# Rydberg constant and charge radius from two transitions

**Conventions.** SI units are used. One electron of mass $m_e$ is bound to a nucleus of mass $M$, charge $Ze$ and root-mean-square charge radius $r$. The reduced mass is $m_r=m_eM/(m_e+M)$, and $\mu=m_r/m_e$. The Rydberg constant is $R_\infty=\alpha^2m_ec/(2h)$. The fine-structure constant $\alpha$ and the mass ratios count as known; $R_\infty$ and $r$ are the unknowns. Levels are hyperfine centroids. A transition frequency is the upper minus the lower energy, divided by $h$.

## Problem 1. The finite-size shift

The nuclear charge density is $Zef(x)$, where $x$ is the distance from the centre. Let $f$ be normalised to one and fall off at least exponentially, so that $r^2=\int x^2f\,d^3x$. Assume $Z\alpha\ll1$ and a nucleus much smaller than $a=\hbar/(Z\alpha m_rc)$. Find the level shift in first-order perturbation theory, to leading order in $r/a$.

**Solution.** Let $\delta V$ be the electron's potential energy minus that for a point nucleus. Poisson's equation gives

$$\nabla^2\delta V=4\pi Z\alpha\hbar c\,\left[f(x)-\delta^3(\mathbf x)\right].$$

The perturbation is confined to the nuclear region, so to leading order the wave function may be replaced by its value at the origin: $\Delta E=|\psi(0)|^2\int\delta V\,d^3x$. Insert $1=\nabla^2x^2/6$ and integrate by parts twice. The surface terms vanish, and

$$\int\delta V\,d^3x=\frac16\int x^2\,\nabla^2\delta V\,d^3x=\frac{2\pi}{3}Z\alpha\hbar c\,r^2 .$$

The Schrödinger–Coulomb functions have $|\psi(0)|^2=\delta_{l0}/(\pi n^3a^3)$. Hence

$$\Delta E=\frac23\,\frac{(Z\alpha)^4m_r^3c^4}{\hbar^2}\,\frac{r^2}{n^3}\,\delta_{l0}.\tag{1}$$

At this order S levels rise, levels with $l>0$ stay in place, and the charge distribution enters through $r^2$ alone.

## Problem 2. A level formula linear in two unknowns

Set $Z=1$ from here on. Write the levels as linear functions of two unknown frequencies, and express $R_\infty$ and $r^2$ through them.

**Solution.** Add the Bohr energy, the shift (1) and a remainder:

$$\frac{E_{nlj}}{h}=-\frac{R}{n^2}+\frac{L}{n^3}\,\delta_{l0}+K_{nlj},\tag{2}$$

$$R=\mu cR_\infty,\qquad L=Cr^2,\qquad C=\frac23\,\frac{\alpha^4m_r^3c^4}{\hbar^2h}.$$

The remainder $K_{nlj}$ collects the relativistic, recoil, radiative and higher-order nuclear terms of the $Z\alpha$ expansion. We take as a premise that these are known numbers, held fixed while $R$ and $L$ vary. Thus $L$ is the leading size part of the 1S Lamb shift, and the radiative part belongs to $K$.

The coefficient $C$ contains $m_rc^2/h$, which is tied to the unknown $R$ by $R=\alpha^2m_rc^2/(2h)$. Eliminating it with $h=2\pi\hbar$ gives

$$C=\frac{64\pi^2R^3}{3\alpha^2c^2},\qquad R_\infty=\frac{R}{\mu c},\qquad r^2=\frac{L}{C}.\tag{3}$$

Once $R$ and $L$ are found, (3) needs no input beyond $\alpha$, $\mu$ and $c$.

## Problem 3. What the 1S–2S line fixes

Find the constraint that the 1S–2S frequency $\nu_1$ places on $R$ and $L$. How does $r^2$ vary along it?

**Solution.** Define the reduced frequency $y_1=\nu_1-(K_{2S}-K_{1S})$. From (2),

$$y_1=\left(1-\frac14\right)R+\left(\frac18-1\right)L=\frac34R-\frac78L.\tag{4}$$

This is a straight line in the $(L,R)$ plane. At fixed $y_1$,

$$\frac34\,dR=\frac78\,dL,\qquad\text{or}\qquad dR=\frac76\,dL.\tag{5}$$

A larger nucleus raises 1S more than 2S and lowers the frequency; a larger Rydberg constant restores it. One line therefore cannot separate the two unknowns.

Since $r^2\propto L/R^3$, along the line

$$d(r^2)=\frac{dL}{C}\left(1-\frac{7L}{2R}\right).$$

In propagating errors we assume $L\ll R$ and drop terms of relative order $L/R$, which amounts to holding $C$ fixed. Problem 8 evaluates the dropped term.

## Problem 4. Adding the 2S–4P line

Let $\nu_2$ be the frequency from 2S to one fine-structure level $4P_j$. Solve for $R_\infty$ and $r^2$.

**Solution.** Define $y_2=\nu_2-(K_{4P_j}-K_{2S})$. The P level has no term in $L$, so $y_2=(1/4-1/16)R-L/8$. Together with (4),

$$\begin{pmatrix}y_1\\y_2\end{pmatrix}=\begin{pmatrix}3/4&-7/8\\3/16&-1/8\end{pmatrix}\begin{pmatrix}R\\L\end{pmatrix}.\tag{6}$$

The determinant is $9/128\neq0$. Geometrically, the second line has slope $dR/dL=2/3$ and crosses the first, whose slope is $7/6$.

The size terms stand in the ratio $7:1$, so $7y_2-y_1=9R/16$ is free of $L$. The Bohr terms stand in the ratio $4:1$, so $4y_2-y_1=3L/8$ is free of $R$. Therefore

$$R=\frac{16}{9}\,(7y_2-y_1),\qquad L=\frac83\,(4y_2-y_1),\tag{7}$$

and with (3)

$$\boxed{R_\infty=\frac{16\,(7y_2-y_1)}{9\mu c},\qquad r^2=\frac{\alpha^2c^2\,(4y_2-y_1)}{8\pi^2R^3}.}\tag{8}$$

## Problem 5. Uncertainties and their correlation

Let $y_1$ and $y_2$ have independent errors with standard deviations $\sigma_1$ and $\sigma_2$. Treat $\alpha$ and $\mu$ as free of error. Find the uncertainties of $R$, $L$ and $r$, and the correlation coefficient $\kappa$ of $R$ and $L$.

**Solution.** Equation (7) is linear, so

$$\sigma_R=\frac{16}{9}\sqrt{\sigma_1^2+49\sigma_2^2},\qquad \sigma_L=\frac83\sqrt{\sigma_1^2+16\sigma_2^2},\tag{9}$$

$$\operatorname{cov}(R,L)=\frac{128}{27}\left(\sigma_1^2+28\sigma_2^2\right).$$

With $\kappa=\operatorname{cov}(R,L)/(\sigma_R\sigma_L)$,

$$1-\kappa^2=\frac{9\sigma_1^2\sigma_2^2}{(\sigma_1^2+49\sigma_2^2)(\sigma_1^2+16\sigma_2^2)}.\tag{10}$$

From (3), $\sigma(R_\infty)=\sigma_R/(\mu c)$ and $\sigma(r^2)=\sigma_L/C$. For $\sigma_L\ll L$ the radius has $\sigma(r)=\sigma_L/(2Cr)$.

As $\sigma_1/\sigma_2\to0$, we get $\sigma_R\to112\sigma_2/9$, $\sigma_L\to32\sigma_2/3$ and $\kappa\to1$. The error ellipse collapses onto the line (5), and the 2S–4P measurement sets both uncertainties.

## Problem 6. A radiative term that imitates the radius

Suppose a term $\varepsilon\,\delta_{l0}/n^3$ is left out of $K$. What happens to the extracted values? Apply the answer to one-loop electron vacuum polarisation, which multiplies the Coulomb potential at wave number $q$ by

$$1+\frac{2\alpha}{\pi}\int_0^1u(1-u)\ln\!\left[1+u(1-u)\,q^2\lambda_e^2\right]du,\qquad \lambda_e=\frac{\hbar}{m_ec}.$$

Keep the term of order $q^2$, taking $q\lambda_e\ll1$ for atomic wave numbers $q\sim1/a$.

**Solution.** The omitted term has the same dependence on the state as the size term in (2). The solution (7) then returns the correct $R$, but $L+\varepsilon$ in place of $L$. The extracted squared radius is $r^2+\varepsilon/C$.

Expand the logarithm and use $\int_0^1u^2(1-u)^2du=1/30$. The vacuum-polarisation factor becomes $1+\alpha q^2\lambda_e^2/(15\pi)$. The nuclear size multiplies the same potential by the form factor

$$\int f\,e^{-i\mathbf q\cdot\mathbf x}\,d^3x=1-\frac{q^2r^2}{6}+\dots$$

Comparing the $q^2$ terms shows that vacuum polarisation acts as a change of $r^2$ by

$$\delta r^2_{\rm VP}=-\frac{2\alpha}{5\pi}\,\lambda_e^2.\tag{11}$$

Its value is −138.6 fm². No choice of transitions separates two terms with the same dependence on the state, so this one has to be supplied by theory.

## Problem 7. The hydrogen–deuterium isotope shift

Let $R$, $C$ and $y_1$ refer to hydrogen, with proton radius $r_p$. Let $y_D$ be the reduced 1S–2S frequency of deuterium, with deuteron radius $r_d$. Find $r_d^2-r_p^2$ and its sensitivity to an error in $y_2$.

**Solution.** Put $\eta=m_{rD}/m_{rH}$. By Problem 2, deuterium has $\eta R$ in place of $R$ and $\eta^3C$ in place of $C$. Equation (4) becomes

$$y_D=\frac34\,\eta R-\frac78\,\eta^3Cr_d^2 .$$

Subtract the hydrogen frequency and the Bohr mass shift. What remains is the size part of the isotope shift:

$$s\equiv y_D-y_1-\frac34(\eta-1)R=-\frac{7}{12}\,\frac{\alpha^4c^4}{\hbar^2h}\left(m_{rD}^3r_d^2-m_{rH}^3r_p^2\right).\tag{12}$$

Equivalently, $s=-\frac78C(\eta^3r_d^2-r_p^2)$. The shift measures a mass-weighted difference, and the plain difference is

$$r_d^2-r_p^2=-\frac{8s}{7\eta^3C}-\left(1-\eta^{-3}\right)r_p^2.\tag{13}$$

Now change $y_2$ at fixed $y_1$ and $y_D$. By (5), $\delta R=\frac76C\,\delta(r_p^2)$, so $\delta s=-\frac78(\eta-1)C\,\delta(r_p^2)$. Adding the changes of both terms in (13),

$$\delta\left(r_d^2-r_p^2\right)=-\left(1-\eta^{-2}\right)\delta(r_p^2).\tag{14}$$

The error of $r_p^2$ enters the difference multiplied by a factor that vanishes as $\eta\to1$.

## Problem 8. Hydrogen 1S–2S with 2S–4P

The following readings are made up for the exercise, with the known terms already subtracted. The results belong to these readings and are not measured values.

| Line | Reduced frequency (kHz) | Standard deviation (kHz) |
|---|---|---|
| 1S–2S | 2466038422720 | 0.01 |
| 2S–4P | 616509605784 | 2 |

(a) Find $R_\infty$ and $r_p$ with their uncertainties.

(b) To what relative accuracy must the term (11) be known for its error to stay below $\sigma(r_p^2)$?

(c) For a made-up size part of the isotope shift, $s=$ −5230 kHz, and a given deuteron mass of 2.013553 amu, find $r_d^2-r_p^2$ and $r_d$.

**Solution.** (a) The combination free of $R$ is $4y_2-y_1=$ 416 kHz. Equations (7) and (9) give

- $R=$ 3.28805123 × 10¹² kHz, with $\sigma_R=$ 25 kHz;
- $L=$ 1109 kHz, with $\sigma_L=$ 21 kHz.

For hydrogen $1-\mu=$ 5.44321 × 10⁻⁴, and (3) gives $C=$ 1563.9 kHz/fm². Then, by (8):

| Quantity | Value | Standard deviation |
|---|---|---|
| $R_\infty$ (m⁻¹) | 1.10 × 10⁷ | 8.3 × 10⁻⁵ |
| $r_p^2$ (fm²) | 0.709 | 0.014 |
| $r_p$ (fm) | 0.842 | 0.008 |

Equation (10) gives $1-\kappa^2=$ 2.9 × 10⁻⁷, so the errors of $R_\infty$ and $r_p^2$ are almost fully correlated. The relative term dropped in Problem 3 is $7L/(2R)=$ 1.2 × 10⁻⁹.

The plot below shows the two constraints (6) for these readings in the $(L,R)$ plane, where the 1S–2S line of slope $7/6$ and the 2S–4P line of slope $2/3$ cross at the solution found above, written $(L_0,R_0)$. Changing $y_2$ by $\pm\sigma_2=\pm$2 kHz at fixed $y_1$ slides the crossing along the 1S–2S line, by $\pm$21 kHz in $L$ and $\pm$25 kHz in $R$. The uncertainty of the 1S–2S line is too small to see on this scale, which is why the two errors move together.

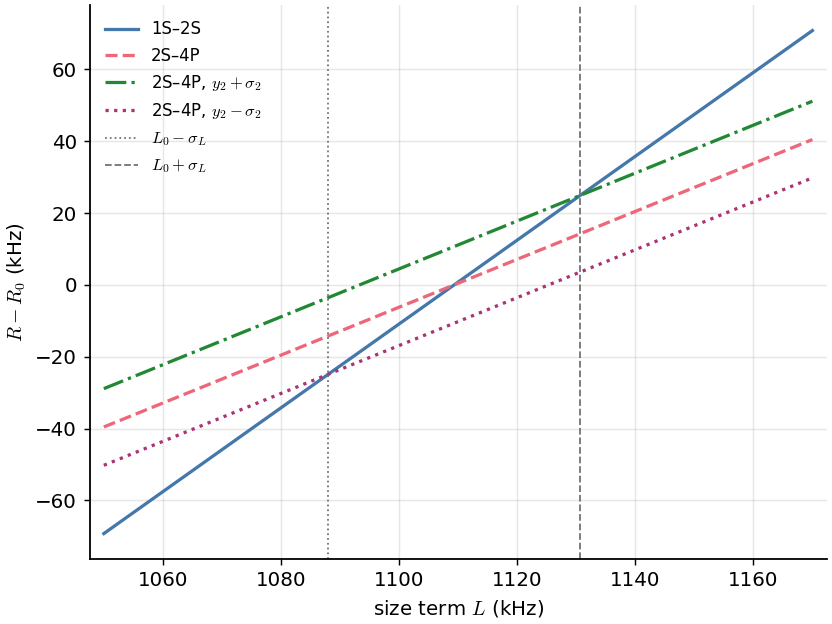

(b) The required relative accuracy is $\sigma(r_p^2)/|\delta r^2_{\rm VP}|=$ 9.8 × 10⁻⁵. An error in this term shifts $r_p^2$ and leaves $R_\infty$ unchanged.

(c) The mass ratio gives $\eta-1=$ 2.721 × 10⁻⁴. The first term of (13) is 3.8189 fm², and the amount subtracted from it is 0.0006 fm². Hence $r_d^2-r_p^2=$ 3.818 fm² and $r_d=$ 2.128 fm.

By (14), the 2S–4P uncertainty contributes 7.4 × 10⁻⁶ fm² to the difference of squared radii, less than a thousandth of the 0.014 fm² by which $r_p^2$ itself is uncertain.